# Isotope envelope of a polynuclear metal cluster ion

**Comment 1. What the result says.** An ion contains $n$ atoms of one metal and carries $q$ elementary charges, with $q$ a positive whole number. Isotope $i$ of the metal has mass $m_i$, mass number $A_i$ and abundance $p_i>0$, with $\sum_i p_i=1$. Its mean mass and variance are

$$\mu=\sum_i p_i m_i,\qquad s^2=\sum_i p_i (m_i-\mu)^2 .$$

The metal contribution to the envelope then has

$$\text{centre}=\frac{n\mu}{q},\qquad \text{standard deviation}=\frac{s\sqrt n}{q},\qquad \text{peak spacing}\approx\frac{g}{q}\ \text{amu}.$$

Here $g$ is the greatest common divisor of the differences between the mass numbers $A_i$. The spacing is about $1/q$ amu when $g=1$.

**Comment 2. Conventions.** The position of a peak is $x=M/q$, with $M$ the summed mass of the metal atoms. The value of $x$ in amu is the metal's share of the number on the $m/z$ axis. The centre is the intensity-weighted mean of $x$, and the standard deviation is taken with the same weights. Neither refers to the tallest peak.

**Comment 3. The example.** A doubly charged butyltin cage with twelve tin atoms has $n=12$ and $q=2$. The numbers below belong to a model cage of the same $n$ and $q$, in which a model metal M replaces tin. All entries for M are assumed:

| isotope | mass number | mass in amu | abundance |
|---|---|---|---|
| 1 | 116 | 115.902 | 0.2 |
| 2 | 118 | 117.902 | 0.3 |
| 3 | 119 | 118.904 | 0.5 |

They give $\mu$ = 118.003 amu and $s$ = 1.14 amu. The mass numbers lie 0, 2 and 3 above the lightest, so $g=1$.

## First derivation: adding site masses

**Comment 4. "The masses add."** Number the metal sites $j=1,\dots,n$ and let $X_j$ be the mass of the atom on site $j$. An ion picked at random from the beam has the metal mass

$$M=X_1+X_2+\dots+X_n .$$

Each $X_j$ takes the value $m_i$ with probability $p_i$. If every isotopic variant of the ion is formed, transmitted and detected with the same efficiency, the normalised intensity at a position is the probability of that position. Averages over the spectrum are then expectation values.

**Comment 5. The centre.** Expectation is linear, so

$$\langle x\rangle=\frac1q\sum_{j=1}^n\langle X_j\rangle=\frac{n\mu}{q}.$$

This step doesn't use independence of the sites. It holds even if the isotope on one site influences the isotope on the next.

**Comment 6. The width, with the cross terms written out.** Put $Y_j=X_j-\mu$, so that $\langle Y_j\rangle=0$ and $\langle Y_j^2\rangle=s^2$. Then

$$\langle (M-n\mu)^2\rangle=\sum_{j}\langle Y_j^2\rangle+\sum_{j\ne k}\langle Y_jY_k\rangle .$$

The first sum has $n$ terms and equals $ns^2$. The second has $n(n-1)$ terms. For independent sites each of them factorises, $\langle Y_jY_k\rangle=\langle Y_j\rangle\langle Y_k\rangle=0$. Hence the variance of $M$ is $ns^2$.

Division of a variable by $q$ divides its variance by $q^2$, so

$$\sigma_x=\sqrt{\frac{ns^2}{q^2}}=\frac{s\sqrt n}{q}.$$

**Comment 7. Why the factor is not $n$.** The mass of $n$ copies of one randomly chosen atom would be $nX_1$, with standard deviation $ns$. The cage holds $n$ separate choices, and a heavy atom on one site can be offset by a light one on another. The vanishing cross terms express this.

**Comment 8. The spacing, by replacing atoms.** Let isotope 1 be the lightest and put $d_i=A_i-A_1$. The total mass number of the metal atoms is

$$K=nA_1+\sum_i \nu_i d_i ,$$

where $\nu_i$ counts the atoms of isotope $i$. Each $d_i$ is a multiple of $g$, so all values of $K$ lie on a grid of spacing $g$.

No coarser grid fits. Start with all sites occupied by isotope 1 and replace one atom by isotope $i$: $K$ rises by $d_i$. The spacing of any grid that carries all values of $K$ must therefore divide every $d_i$, and so it divides $g$. On the $x$ axis the grid spacing is $g/q$ if each mass is replaced by its mass number in amu. Comment 14 removes that replacement.

**Comment 9. A grid point need not carry a peak.** For metal M the total offset $k=K-nA_1$ equals $2\nu_2+3\nu_3$. The value $k=1$ can't be formed, so the grid point next to the lightest peak is empty. All other values up to $3n$ occur:

- $k=3c$ uses $c$ atoms of isotope 3, with $0\le c\le n$.
- $k=3c+2$ uses $c$ atoms of isotope 3 and one of isotope 2, with $0\le c\le n-1$.
- $k=3c+1$ uses $c-1$ atoms of isotope 3 and two of isotope 2, with $1\le c\le n-1$.

The remaining sites hold isotope 1. The model cage thus has $3n$ = 36 occupied grid points. Apart from the gap at the light end, neighbouring peaks are one grid step apart.

## Second derivation: counting isotopic compositions

**Comment 10. From sites to compositions.** This route drops the site labels. A composition is a set of counts $\nu=(\nu_1,\nu_2,\dots)$ with $\sum_i\nu_i=n$. The number of ways to place these atoms on $n$ sites is a multinomial coefficient, so the composition has the probability

$$P(\nu)=\frac{n!}{\prod_i \nu_i!}\prod_i p_i^{\nu_i},\qquad x(\nu)=\frac1q\sum_i\nu_i m_i .$$

**Comment 11. One function holds the whole envelope.** Weight each composition by $e^{t x(\nu)}$, where $t$ is a real variable with the unit of inverse mass. The multinomial theorem sums the series:

$$Z(t)=\sum_\nu P(\nu)\,e^{t x(\nu)}=\sum_\nu \frac{n!}{\prod_i\nu_i!}\prod_i\left(p_i e^{t m_i/q}\right)^{\nu_i}=f(t)^n,$$

$$f(t)=\sum_i p_i e^{t m_i/q}.$$

The number of isotopes is finite, so $Z$ can be differentiated term by term at every $t$.

**Comment 12. Why the logarithm is taken.** Since $Z(0)=1$, $Z'(0)=\langle x\rangle$ and $Z''(0)=\langle x^2\rangle$, the function $L=\ln Z$ obeys

$$L'(0)=\langle x\rangle,\qquad L''(0)=\langle x^2\rangle-\langle x\rangle^2=\sigma_x^2 .$$

The logarithm also turns the power $n$ into a factor, $L=n\ln f$. At $t=0$ the single-atom function has

$$f=1,\qquad f'=\frac{\mu}{q},\qquad f''=\frac{1}{q^2}\sum_i p_i m_i^2=\frac{s^2+\mu^2}{q^2}.$$

Therefore

$$\langle x\rangle=n\frac{f'}{f}=\frac{n\mu}{q},$$

$$\sigma_x^2=n\left[\frac{f''}{f}-\left(\frac{f'}{f}\right)^2\right]=n\,\frac{s^2+\mu^2-\mu^2}{q^2}=\frac{ns^2}{q^2}.$$

The square root is $s\sqrt n/q$, as in the first derivation.

**Comment 13. The spacing, from phases.** Use mass numbers in place of masses, measure $x$ in amu, and put $t=i\theta$ with $\theta$ real and $i$ the imaginary unit in the exponents. The modulus of the sum becomes

$$|Z|=\left|\sum_j p_j e^{i\theta d_j/q}\right|^n .$$

A weighted mean of unit phases, with positive weights that sum to 1, has modulus 1 if and only if all the phases agree. Because $d_1=0$, this requires every $\theta d_j/(2\pi q)$ to be a whole number.

By Bézout's identity there are whole numbers $c_j$ with $\sum_j c_jd_j=g$. Hence $\theta g/(2\pi q)$ is a whole number too, and the smallest positive solution is

$$\theta_1=\frac{2\pi q}{g}.$$

This value does satisfy the condition, since $g$ divides each $d_j$.

The same test can be applied to the peaks themselves: $|Z|=1$ at $\theta$ if and only if all peak positions differ by multiples of $2\pi/\theta$. The smallest positive $\theta$ belongs to the coarsest grid that carries all peaks. Its spacing is $2\pi/\theta_1=g/q$.

## The word "about"

**Comment 14. Masses are not mass numbers.** Write $m_i=(A_i+\varepsilon_i)$ amu. A composition with total mass number $K$ has the mass $K+\sum_i\nu_i\varepsilon_i$ in amu. This lies between $K+n\varepsilon_{\min}$ and $K+n\varepsilon_{\max}$.

Compositions of equal $K$ form a group, and the peak position is the weighted mean of the group. Two groups one grid step apart therefore differ in position by $g/q$ to within $n(\varepsilon_{\max}-\varepsilon_{\min})/q$. Groups can't overlap if $n(\varepsilon_{\max}-\varepsilon_{\min})<g$. For the model cage the bound on the deviation is 0.012 amu, against a grid spacing of 0.5 amu.

**Comment 15. The mean spacing has a closed form.** Fit a straight line to $M$ as a function of $K$ by least squares, with the intensities as weights. Its slope is the covariance of $M$ and $K$ divided by the variance of $K$. For independent sites both are $n$ times their single-atom values, so $n$ cancels:

$$\text{mean spacing per unit of }K=\frac1q\,\frac{\sum_i p_i(m_i-\mu)(A_i-\bar A)}{\sum_i p_i(A_i-\bar A)^2},\qquad \bar A=\sum_i p_iA_i .$$

The model cage gives 0.50035 amu.

**Comment 16. What one peak contains.** Take the model peak with total mass number 1417. The condition $2\nu_2+3\nu_3=k$ then has four solutions within the twelve sites: $(\nu_1,\nu_2,\nu_3)=(0,11,1)$, $(1,8,3)$, $(2,5,5)$ and $(3,2,7)$. From one to the next, three atoms of isotope 2 give way to one of isotope 1 and two of isotope 3. The position changes by

$$\frac{m_1+2m_3-3m_2}{q},$$

which is 0.0020 amu. The spacing in the result refers to groups of such lines, not to the lines inside a group.

## What each route assumes

**Comment 17. Shared premises.** Both routes take the mass of the metal part as the sum of atomic masses, which leaves out the mass equivalent of binding energies. Both take equal efficiency for all isotopic variants, one charge $q$, and the same abundances on every site. For the spacing both need $p_i>0$ for the isotopes counted, at least two isotopes, and compositions that mix freely.

**Comment 18. The first route needs less for the moments.** Its centre needs the site averages alone. Its width needs uncorrelated pairs, which is weaker than full independence. If each pair of sites has the same correlation coefficient $\rho$, the $n(n-1)$ cross terms are each $\rho s^2$, and

$$\sigma_x=\frac{s}{q}\sqrt{n\left[1+(n-1)\rho\right]} .$$

Suppose each cage is built wholly from one isotope, chosen with probability $p_i$. Then $\rho=1$ and $\sigma_x=ns/q$, which is 6.82 amu for the model cage. The centre stays at $n\mu/q$.

**Comment 19. The second route needs more and yields more.** The multinomial weight requires joint independence of all $n$ sites. In return $Z$ fixes every moment. The third derivative of $L$ at $t=0$ is $n\kappa_3/q^3$, with $\kappa_3=\sum_i p_i(m_i-\mu)^3$. For $s>0$ the skewness is this value divided by $\sigma_x^3$:

$$\frac{n\kappa_3/q^3}{(s\sqrt n/q)^3}=\frac{\kappa_3}{s^3\sqrt n}.$$

The charge cancels, and the asymmetry falls as $1/\sqrt n$. For the model cage the skewness is −0.293; the negative sign means a longer tail towards light masses. Neither derivation of the centre and the width assumed a Gaussian envelope.

## Reading the envelope of the cage

**Comment 20. Centre and width in numbers.** The metal contribution of the model cage is centred at 708.018 amu and has a standard deviation of 1.97 amu. Nine groups near the centre carry these shares of the intensity, calculated from the composition probabilities:

| total mass number $K$ | $K/q$ | share in percent |
|---|---|---|
| 1413 | 706.5 | 5.31 |
| 1414 | 707.0 | 6.68 |
| 1415 | 707.5 | 7.97 |
| 1416 | 708.0 | 9.14 |
| 1417 | 708.5 | 9.83 |
| 1418 | 709.0 | 9.97 |
| 1419 | 709.5 | 9.61 |
| 1420 | 710.0 | 8.59 |
| 1421 | 710.5 | 7.10 |

Together they hold 74.2 percent. The mean total mass number is 1417.2. It is not a whole number, so no group has exactly this $K$.

**Comment 21. Half the cage with half the charge.** A singly charged fragment with $n/2$ metal atoms has the centre $(n/2)\mu$, the same as the doubly charged cage. The centre of the metal contribution can't tell them apart. The spacing can: it is about $g$ amu for the fragment and $g/2$ amu for the cage. The widths differ as well,

$$\frac{s\sqrt{n/2}}{s\sqrt n/2}=\sqrt2 .$$

For the model metal the fragment has a standard deviation of 2.78 amu.

The comparison of the doubly charged cage with its singly charged half is plotted here for the model metal, with 12 and 6 atoms and the same abundances. Both sets of peaks have the mean $K/q$ = 708.6, but those of the fragment stand twice as far apart and spread more widely. The curves are Gaussians with the mean and standard deviation of each set, scaled by its grid spacing; the peaks depart from them slightly because the envelopes are skewed.

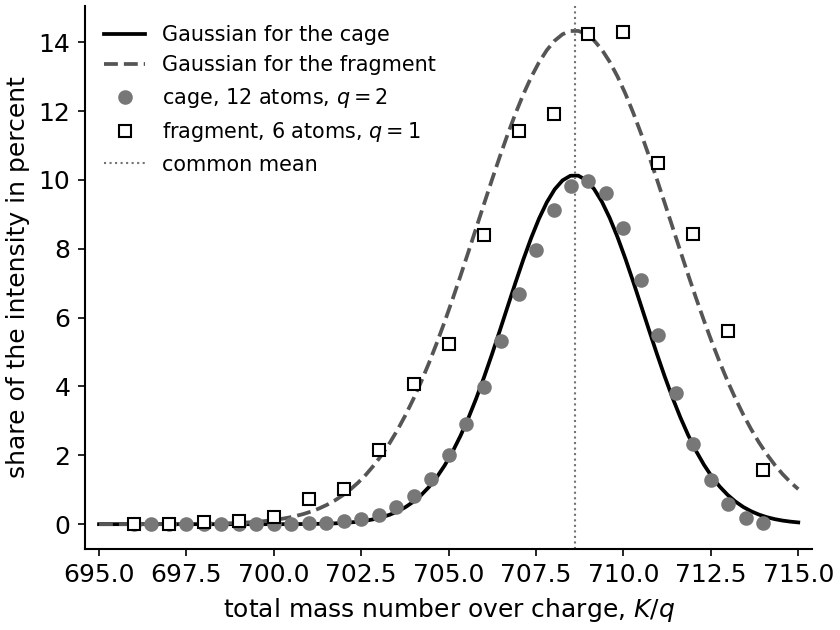

**Comment 22. Charge from an envelope without resolved peaks.** Divide the square of the width by the centre. The number of atoms cancels:

$$\frac{\sigma_x^2}{\langle x\rangle}=\frac{s^2}{\mu q}\quad\Rightarrow\quad q=\frac{s^2\langle x\rangle}{\mu\,\sigma_x^2},\qquad n=\frac{q\langle x\rangle}{\mu}.$$

This needs $s>0$ and the centre and width of the metal contribution by itself.

**Comment 23. From the metal contribution to the whole ion.** Let the ligands and oxygen atoms have the total mass $R$, with mean $\bar R$ and standard deviation $r$, independent of the metal isotopes. A cation of charge $q$ lacks $q$ electrons of mass $m_e$. Its position is $(M+R-qm_e)/q$, so

$$\langle x_{\text{ion}}\rangle=\frac{n\mu+\bar R}{q}-m_e,\qquad \sigma_{\text{ion}}=\frac{\sqrt{ns^2+r^2}}{q}.$$

The electron term is the same for every $q$ and equals 5.49 × 10⁻⁴ amu. With an assumed $r$ = 0.8 amu, the model ion has a standard deviation of 2.01 amu, compared with 1.97 amu for the metal contribution. Variances add here, not standard deviations.